# The buoyant wall layer of a low-Prandtl melt

A vertical crucible wall of height $H$ is hotter than the melt by $\Delta T$. The melt beside it is lighter than the bulk and rises in a layer. We derive the speed of this layer, its thickness and the heat it takes from the wall by two routes: a similarity solution of the differential equations, and the budgets of a control volume. At each **Predict**, write down an answer before reading on.

## Premises and conventions

Let $x$ run upward from the lower edge of the wall and $y$ horizontally into the melt, with velocity components $u$ and $v$. The melt has density $\rho$, specific heat $c_p$, kinematic viscosity $\nu$, thermal conductivity $k$, thermal diffusivity $\kappa=k/(\rho c_p)$ and expansion coefficient $\beta>0$. With the bulk temperature $T_\infty$ and the gravitational acceleration $g$, define

$$\theta=\frac{T-T_\infty}{\Delta T},\qquad G=g\beta\,\Delta T .$$

The Prandtl, Rayleigh and Boussinesq numbers are

$$\mathrm{Pr}=\frac{\nu}{\kappa},\qquad \mathrm{Ra}=\frac{GH^3}{\nu\kappa},\qquad \mathrm{Bo}=\mathrm{Ra}\,\mathrm{Pr}=\frac{GH^3}{\kappa^2}.$$

The local value of the last is $\mathrm{Bo}_x=Gx^3/\kappa^2$. The heat flux from the wall is $q(x)$, its mean over the height is $\bar q$, and the Nusselt number is $\mathrm{Nu}=\bar qH/(k\Delta T)$.

Both routes rest on five premises.

1. **Wall.** It is impermeable, at rest and at the uniform temperature $T_\infty+\Delta T$, with $\Delta T>0$. The layer is thin beside the crucible radius, so the wall counts as plane.
2. **Bulk.** Far from the wall the melt is at rest at uniform $T_\infty$, without rotation or magnetic field. The layer starts with no flow at $x=0$ and leaves freely at $x=H$.
3. **Flow.** It is steady, laminar and two-dimensional, without viscous heating. The Boussinesq approximation applies: $\beta\Delta T\ll1$, the properties are constant, and the density change enters as an upward force $G\theta$ per unit mass.
4. **Slender layer.** Its thickness $\delta$ is small beside $x$. Diffusion along the wall is then smaller than diffusion across the layer by $(\delta/x)^2$. Continuity gives $v\sim u\delta/x$, so the pressure departs from the hydrostatic pressure of the bulk by an amount of order $\rho v^2$, smaller than $\rho u^2$ by the same factor. Both effects are dropped.
5. **Melt.** $\mathrm{Pr}\ll1$.

> **Predict.** Can viscosity be the force that balances buoyancy across the heated layer?

Suppose it is, so that $G\sim\nu u/\delta^2$. Heat diffuses to a depth given by $\delta^2\sim\kappa H/u$ during the rise. Together these give $u^2\sim GH/\mathrm{Pr}$, and the acceleration $u^2/H$ is of order $G/\mathrm{Pr}$. For $\mathrm{Pr}\ll1$ this exceeds the force per unit mass that drives the flow, so the supposition fails. Buoyancy has to be balanced by inertia.

## Route 1: the similarity solution

### The symmetry fixes the exponents

Under the premises, conservation of mass, vertical momentum and heat reads

$$u_x+v_y=0,\qquad uu_x+vu_y=G\theta+\nu u_{yy},\qquad u\theta_x+v\theta_y=\kappa\theta_{yy},\tag{1}$$

where subscripts on $u$, $v$ and $\theta$ denote partial derivatives. At the wall $u=v=0$ and $\theta=1$. Far from it $u$ and $\theta$ vanish.

Stretch the variables by $x\to\lambda x$, $y\to\lambda^p y$ and $u\to\lambda^m u$. Continuity requires $v\to\lambda^{m+p-1}v$, and the wall condition leaves $\theta$ unchanged.

> **Predict.** Which $m$ and $p$ leave equations (1) unchanged?

Inertia acquires the factor $\lambda^{2m-1}$ and buoyancy is unchanged, so $m=1/2$. Heat advection acquires $\lambda^{m-1}$ and conduction acquires $\lambda^{-2p}$, so $p=1/4$. The viscous term acquires $\lambda^{m-2p}=1$ and adds no condition.

We seek the solution that shares this symmetry. With a stream function $\psi$, such that $u=\partial\psi/\partial y$ and $v=-\partial\psi/\partial x$, write

$$\delta(x)=\left(\frac{\kappa^2x}{G}\right)^{1/4}=x\,\mathrm{Bo}_x^{-1/4},\qquad \eta=\frac{y}{\delta},\qquad \psi=\sqrt{Gx}\;\delta\,f(\eta),\qquad \theta=\theta(\eta).$$

Differentiation gives

$$u=\sqrt{Gx}\,f',\qquad v=\sqrt{Gx}\,\frac{\delta}{4x}\,(\eta f'-3f).$$

The inertia terms are $uu_x=Gf'(f'/2-\eta f''/4)$ and $vu_y=G(\eta f'-3f)f''/4$, whose parts containing $\eta$ cancel in the sum. Since $\delta^2=\kappa\sqrt{x/G}$, the viscous term is $G\,\mathrm{Pr}\,f'''$. In the heat equation advection gives $-\tfrac34\sqrt{G/x}\,f\theta'$ and conduction gives $\sqrt{G/x}\,\theta''$. Hence

$$\tfrac12f'^2-\tfrac34ff''=\theta+\mathrm{Pr}\,f''',\qquad \theta''+\tfrac34f\theta'=0.\tag{2}$$

### The limit of small Prandtl number

> **Predict.** Setting $\mathrm{Pr}=0$ removes the highest derivative. Which wall condition is lost, and in how thin a region is it restored?

Put $\eta=\mathrm{Pr}^{1/2}\xi$ and $f=\mathrm{Pr}^{1/2}h(\xi)$, which leaves the velocity unchanged, $f'=h'$. The momentum equation becomes

$$\tfrac12h'^2-\tfrac34hh''=\theta+h'''.$$

Viscosity is therefore of full strength in a sublayer of thickness $\mathrm{Pr}^{1/2}\delta$, where it brings the melt to rest at the wall. This sublayer carries a fraction of order $\mathrm{Pr}^{1/2}$ of the flow and takes a fraction of the same order of the temperature drop. As $\mathrm{Pr}\to0$ the outer layer thus keeps $f(0)=0$ and $\theta(0)=1$, but loses the no-slip condition:

$$\tfrac12f'^2-\tfrac34ff''=\theta,\qquad \theta''+\tfrac34f\theta'=0,\qquad f'(\infty)=\theta(\infty)=0.\tag{3}$$

> **Predict.** What speed does the outer layer have at the wall?

At $\eta=0$, with $f''$ finite, the first equation gives $f'(0)=\sqrt2$. The slip speed, which is the speed just outside the sublayer, is

$$u_s(x)=\sqrt{2Gx}.\tag{4}$$

Problem (3) contains no parameter, so $C=-\theta'(0)$ is a pure number. The wall flux is $q=Ck\Delta T/\delta(x)$, proportional to $x^{-1/4}$, and its mean is $4/3$ of its value at the top. Therefore

$$u_s(H)=\sqrt{2g\beta\Delta T\,H},\qquad \delta(H)=H(\mathrm{Ra}\,\mathrm{Pr})^{-1/4},\qquad \mathrm{Nu}=\tfrac43C\,(\mathrm{Ra}\,\mathrm{Pr})^{1/4}.\tag{5}$$

Premise 4 asks for $\delta(H)\ll H$, and this is the condition $\mathrm{Ra}\,\mathrm{Pr}\gg1$.

### The coefficient

Take the flow to be upward throughout, so that $f$ rises from zero to a finite limit $f_\infty$. Then $f$ can replace $\eta$ as the coordinate. Define $t$, $P$ and $S$ by

$$f=f_\infty(1-t),\qquad f'=\tfrac34f_\infty^2P(t),\qquad \theta=\tfrac{9}{64}f_\infty^4S(t).$$

The bulk is at $t=0$, where $P=S=0$, and the wall is at $t=1$. With $d/d\eta=-\tfrac34f_\infty P\,d/dt$, and with primes on $P$ and $S$ meaning $d/dt$, equations (3) become

$$S=2P^2+3(1-t)PP',\qquad (PS')'=(1-t)S'.$$

The unknown $f_\infty$ has dropped out. One integration of the second equation from $t=0$ gives

$$PS'=(1-t)S+\int_0^tS\,dt.\tag{6}$$

Insert the series $P=\sum a_nt^n$ and $S=\sum b_nt^n$, both starting at $n=1$, and write $P^2=\sum w_nt^n$ with $w_n=\sum_{j=1}^{n-1}a_ja_{n-j}$. Comparing powers of $t$ gives

$$b_n=\tfrac32(n+1)w_{n+1}+\left(2-\tfrac32n\right)w_n,\qquad \sum_{j=1}^{n}j\,b_j\,a_{n+1-j}=b_n-\frac{n-1}{n}\,b_{n-1}.$$

> **Predict.** Find the first two pairs of coefficients, taking $b_1\neq0$.

For $n=1$ the second relation gives $a_1=1$, and the first then gives $b_1=3$. For $n=2$ they read $b_2=9a_2-1$ and $3a_2+b_2=-3/2$, so $a_2=-1/24$ and $b_2=-11/8$. Each later order is again a linear pair. Eliminating $b_n$ leaves $a_n$ with the factor $3n^2$, so the solution is unique at every order.

The wall condition $\theta=1$ fixes $f_\infty^4=64/[9S(1)]$. At $t=1$ equation (6) gives $P(1)S'(1)=\bar S$, where $\bar S=\int_0^1S\,dt$. The wall gradient is then

$$C=\tfrac34f_\infty\frac{\bar S}{S(1)}=\sqrt{\tfrac32}\;\frac{\bar S}{S(1)^{5/4}},\qquad S(1)=\sum_n b_n,\qquad \bar S=\sum_n\frac{b_n}{n+1}.\tag{7}$$

| $n$ | $a_n$ | $b_n$ | $C$ from terms up to $n$ |
|---|---|---|---|
| 2 | −1/24 | −11/8 | 0.6954 |
| 3 | 0.0135 | 0.381 | 0.5833 |
| 4 | 0.00353 | −0.0705 | 0.6024 |
| 5 | 0.00231 | 0.00799 | 0.6000 |
| 6 | 0.00152 | −6.85 × 10⁻⁴ | 0.6002 |

The last two values agree to within one part in a thousand. We take $C$ = 0.600, so the prefactor of $\mathrm{Nu}$ in (5) is 0.80. The truncated series is not forced to reproduce the slip speed, which therefore checks it. Six terms give $f'(0)=2P(1)/\sqrt{S(1)}$ = 1.405, within one percent of $\sqrt2$.

## Route 2: budgets of a control volume

### Momentum and heat

This route follows the total momentum and heat that the layer carries, without solving for the field at each point. Take a horizontal slab between $x$ and $x+dx$, of unit width along the wall, reaching from the wall into the still bulk. More melt leaves through its top than enters through its bottom, and the difference is drawn in from the side.

> **Predict.** How much vertical momentum and excess heat does this entrained melt bring?

It brings neither, because it arrives with $u=0$ and $\theta=0$. The momentum flux $\rho\int u^2dy$ therefore grows by the buoyant force on the slab less the wall stress $\tau$. The flux of excess heat, $\rho c_p\Delta T\int u\theta\,dy$, grows by what the wall supplies. The two budgets are

$$\frac{d}{dx}\int_0^\infty u^2dy=G\int_0^\infty\theta\,dy-\frac{\tau}{\rho},\qquad \frac{d}{dx}\int_0^\infty u\theta\,dy=\frac{q}{\rho c_p\Delta T}.\tag{8}$$

We omit $\tau$, let the melt slip along the wall, and estimate the omitted term afterwards.

To close the budgets, assume that the profiles keep their shapes while an unknown speed $U(x)$ and an unknown width $\ell(x)$ change:

$$u=U\phi(\zeta),\qquad \theta=\chi(\zeta),\qquad \zeta=y/\ell,\qquad \phi(0)=\chi(0)=1.$$

The shapes enter through four positive numbers,

$$I_m=\int_0^\infty\phi^2d\zeta,\qquad I_b=\int_0^\infty\chi\,d\zeta,\qquad I_h=\int_0^\infty\phi\chi\,d\zeta,\qquad s=-\chi'(0).$$

Fourier's law gives $q=sk\Delta T/\ell$, and (8) becomes

$$I_m\frac{d(U^2\ell)}{dx}=GI_b\,\ell,\qquad I_h\frac{d(U\ell)}{dx}=\frac{\kappa s}{\ell}.\tag{9}$$

### Solving without a trial power law

> **Predict.** The height $x$ does not appear on the right of (9). How can that be used to separate the variables?

Use the fluxes $V=U\ell$ and $J=U^2\ell$ as unknowns, so that $\ell=V^2/J$. Dividing the first equation by the second removes $x$:

$$J^2\,dJ=\frac{GI_bI_h}{\kappa sI_m}\,V^4\,dV.$$

Both fluxes vanish at the lower edge, so

$$J=KV^{5/3},\qquad K^3=\frac{3GI_bI_h}{5\kappa sI_m}.$$

The heat budget now reads $I_hV^{1/3}\,dV/dx=\kappa sK$, which integrates to

$$V^{4/3}=\frac{4\kappa sK}{3I_h}\,x.$$

Finally $U=J/V=KV^{2/3}$ and $\ell=V/U$ give

$$U^2=\frac{4I_b}{5I_m}\,Gx,\qquad \ell^2=\frac{4s}{3I_h}\,\frac{\kappa x}{U}.\tag{10}$$

At the top, $U$ is a constant times $\sqrt{GH}$, and $\ell$ is a constant times $H\,\mathrm{Bo}^{-1/4}$. Averaging $q=sk\Delta T/\ell$ over the height gives

$$\mathrm{Nu}=\tfrac43\,C_*\,(\mathrm{Ra}\,\mathrm{Pr})^{1/4},\qquad C_*=\left(\frac{3I_hs}{4}\right)^{1/2}\left(\frac{4I_b}{5I_m}\right)^{1/4}.\tag{11}$$

The three scaling laws of (5) have come out again. The choice of shapes affects their prefactors and leaves their exponents unchanged.

> **Predict.** Is the omitted wall stress of relative order $\mathrm{Pr}$ or $\mathrm{Pr}^{1/2}$?

During the rise time $x/U$, momentum diffuses to a depth $\sqrt{\nu x/U}$. The speed changes by $U$ over this depth, so $\tau/\rho\sim\sqrt{\nu U^3/x}$. By (10), the buoyancy term $GI_b\ell$ is of order $\sqrt{\kappa U^3/x}$. The ratio is of order $\mathrm{Pr}^{1/2}$, which premise 5 makes small.

### Two choices of shape

**Choice A** takes $\phi=\chi=e^{-\zeta}$. Then $I_m=I_h=1/2$ and $I_b=s=1$, so $U^2=\tfrac85Gx$ and $C_*$ = 0.689.

> **Predict.** Follow a parcel that slides along the wall. Which two conditions does its history put on the shapes?

The parcel has $\theta=1$ throughout, so it rises from rest with the constant acceleration $G$ and reaches $U^2=2Gx$. By (10) this requires $I_b=\tfrac52I_m$. Its temperature does not change, so it gains no net heat by conduction, which requires $\chi''(0)=0$. Choice A meets neither condition.

**Choice B** keeps $\phi=e^{-\zeta}$ and takes $\chi=(1+A\zeta)e^{-B\zeta}$. The condition $\chi''(0)=B^2-2AB=0$ gives $A=B/2$. The condition $I_b=3/(2B)=5/4$ gives $B=6/5$. Then $s=B-A=3/5$, and $I_h=1/(1+B)+A/(1+B)^2$ equals 0.579. Equation (11) yields $C_*$ = 0.607.

## What each route assumes

Both routes use premises 1 to 5. Their results are the leading terms for $\mathrm{Pr}\ll1$ and $\mathrm{Ra}\,\mathrm{Pr}\gg1$, with steady laminar flow taken as given. Locally, slenderness requires $\mathrm{Bo}_x\gg1$, that is $x\gg H\,\mathrm{Bo}^{-1/3}$.

**Route 1** imposes the conservation laws at every point. It assumes in addition that:

- the flow shares the stretching symmetry of the equations;
- the viscous sublayer joins smoothly onto the outer flow as $\mathrm{Pr}\to0$;
- the outer flow is upward everywhere, with a finite volume flux;
- the series in $t$ converge up to the wall, which the table and the slip check test numerically.

In return it determines the profiles and the coefficient $C$.

**Route 2** imposes the conservation laws on whole cross-sections. It assumes in addition that:

- the profiles keep fixed shapes with one common scale of width;
- those shapes are supplied from outside the budgets;
- the wall stress has the size given by the diffusion estimate.

It assumes no power law in $x$, since the exponents follow from integrating (9). Its coefficient depends on the shapes:

| Route | Slip speed divided by $\sqrt{Gx}$ | $C$ or $C_*$ | Excess over Route 1 |
|---|---|---|---|
| 1 | $\sqrt2$ | 0.600 | reference |
| 2, choice A | $\sqrt{8/5}$ | 0.689 | 15 % |
| 2, choice B | $\sqrt2$ | 0.607 | 1.1 % |

> **Predict.** What does Route 2 return if it is given the profiles of Route 1?

Integrating equations (3) across the layer by parts gives $\tfrac54\int f'^2d\eta=\int\theta\,d\eta$ and $\tfrac34\int f'\theta\,d\eta=C$. With $\phi=f'/\sqrt2$ and $\chi=\theta$, these say that $4I_b/(5I_m)=2$ and $I_h=4C/(3\sqrt2)$, while $s=C$. Equation (11) then gives $C_*=C$. The differences in the table thus come from the assumed shapes.

The scaled distance from the wall, $\eta=y/\delta$, is the common axis on which the figure compares the speed $u/\sqrt{Gx}$ and the temperature $\theta$ of the six-term series with those of the two choices, whose widths are $\ell=s\delta/C_*$ by (10) and (11). All curves belong to the limit $\mathrm{Pr}\to0$, so the melt slips at the wall. Choice B follows Route 1 closely across the whole layer, while choice A is too slow at the wall and reaches too far into the bulk in both speed and temperature.

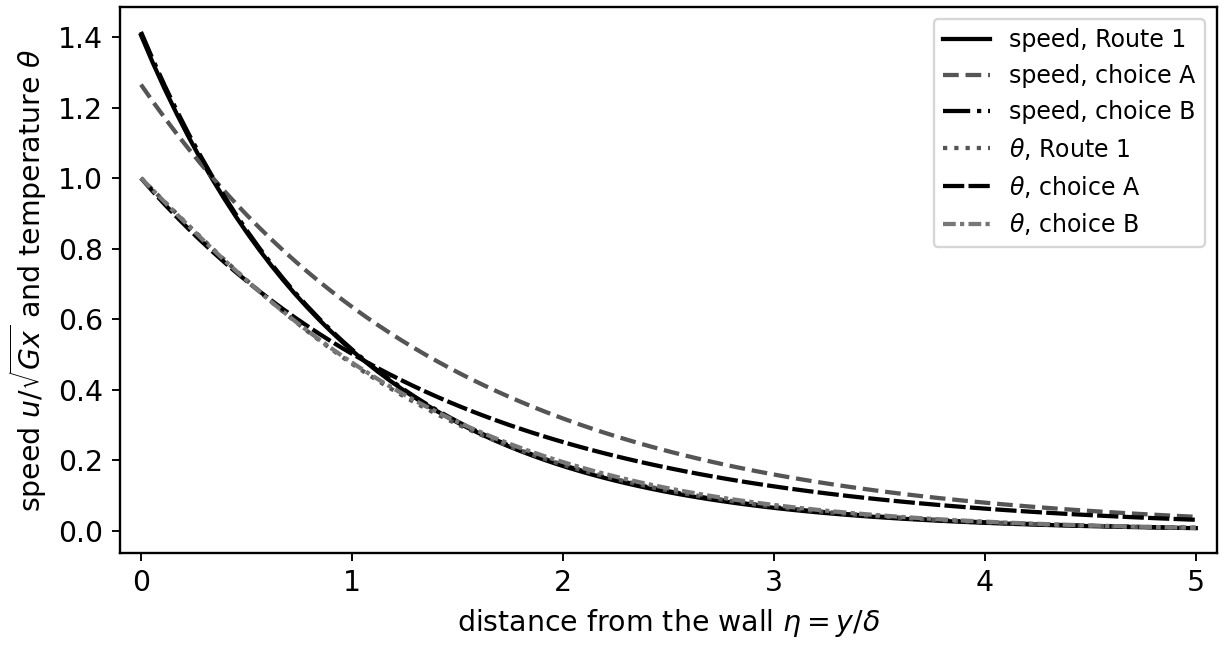

## A crucible and its bench model

Consider a model semiconductor melt in a crucible, and a model liquid metal that takes the place of gallium in a bench experiment near room temperature. All four properties of each liquid are assumed round values, so the results belong to these models and not to silicon or gallium. The wall heights are given, and $g$ = 9.81 m/s².

| Input | Crucible | Bench cell |
|---|---|---|
| $\nu$ in mm²/s, assumed | 0.3 | 0.3 |
| $\kappa$ in mm²/s, assumed | 25 | 12 |
| $\beta$ in 1/K, assumed | 1.4 × 10⁻⁴ | 1.2 × 10⁻⁴ |
| $k$ in W/(m K), assumed | 60 | 30 |
| $H$ in mm | 100 | 60 |

> **Predict.** The crucible wall is 10 K hotter than its melt. To reproduce $\delta/H$ and $\mathrm{Nu}$ on the bench, should you match $\mathrm{Ra}$ or $\mathrm{Ra}\,\mathrm{Pr}$?

By (5), both depend on the product $\mathrm{Ra}\,\mathrm{Pr}$, from which the viscosity cancels. With index 1 for the crucible and 2 for the bench cell, equal products require

$$\Delta T_2=\Delta T_1\,\frac{\beta_1}{\beta_2}\left(\frac{\kappa_2}{\kappa_1}\right)^2\left(\frac{H_1}{H_2}\right)^3,$$

which is 12.4 K. Equation (5), with $C$ from Route 1, then gives the following values.

| Result | Crucible | Bench cell |
|---|---|---|
| $\mathrm{Pr}$ | 0.012 | 0.025 |
| $\mathrm{Ra}$ | 1.83 × 10⁶ | 8.79 × 10⁵ |
| $\mathrm{Ra}\,\mathrm{Pr}$ | 2.20 × 10⁴ | 2.20 × 10⁴ |
| Slip speed $u_s(H)$ in mm/s | 52.4 | 41.9 |
| Thermal scale $\delta(H)$ in mm | 8.21 | 4.93 |
| Sublayer scale $\mathrm{Pr}^{1/2}\delta(H)$ in mm | 0.90 | 0.78 |
| $\mathrm{Nu}$ | 9.74 | 9.74 |
| $\bar q$ in kW/m² | 58.5 | 60.6 |

The slenderness parameter $(\delta/H)^2$ is 0.0067 in both systems. The viscous parameter $\mathrm{Pr}^{1/2}$ is larger, at 0.11 in the crucible and 0.16 in the bench cell. Matching $\mathrm{Ra}\,\mathrm{Pr}$ therefore reproduces the outer layer in scaled form, while the sublayer fills a larger share of it on the bench.

> **Predict.** What happens in either system when $\Delta T$ is doubled?

The speed grows by $2^{1/2}$ and the layer thins by $2^{-1/4}$. Twice the temperature difference now falls across a thinner layer, so the mean heat flux grows by $2^{5/4}$, a factor of 2.38.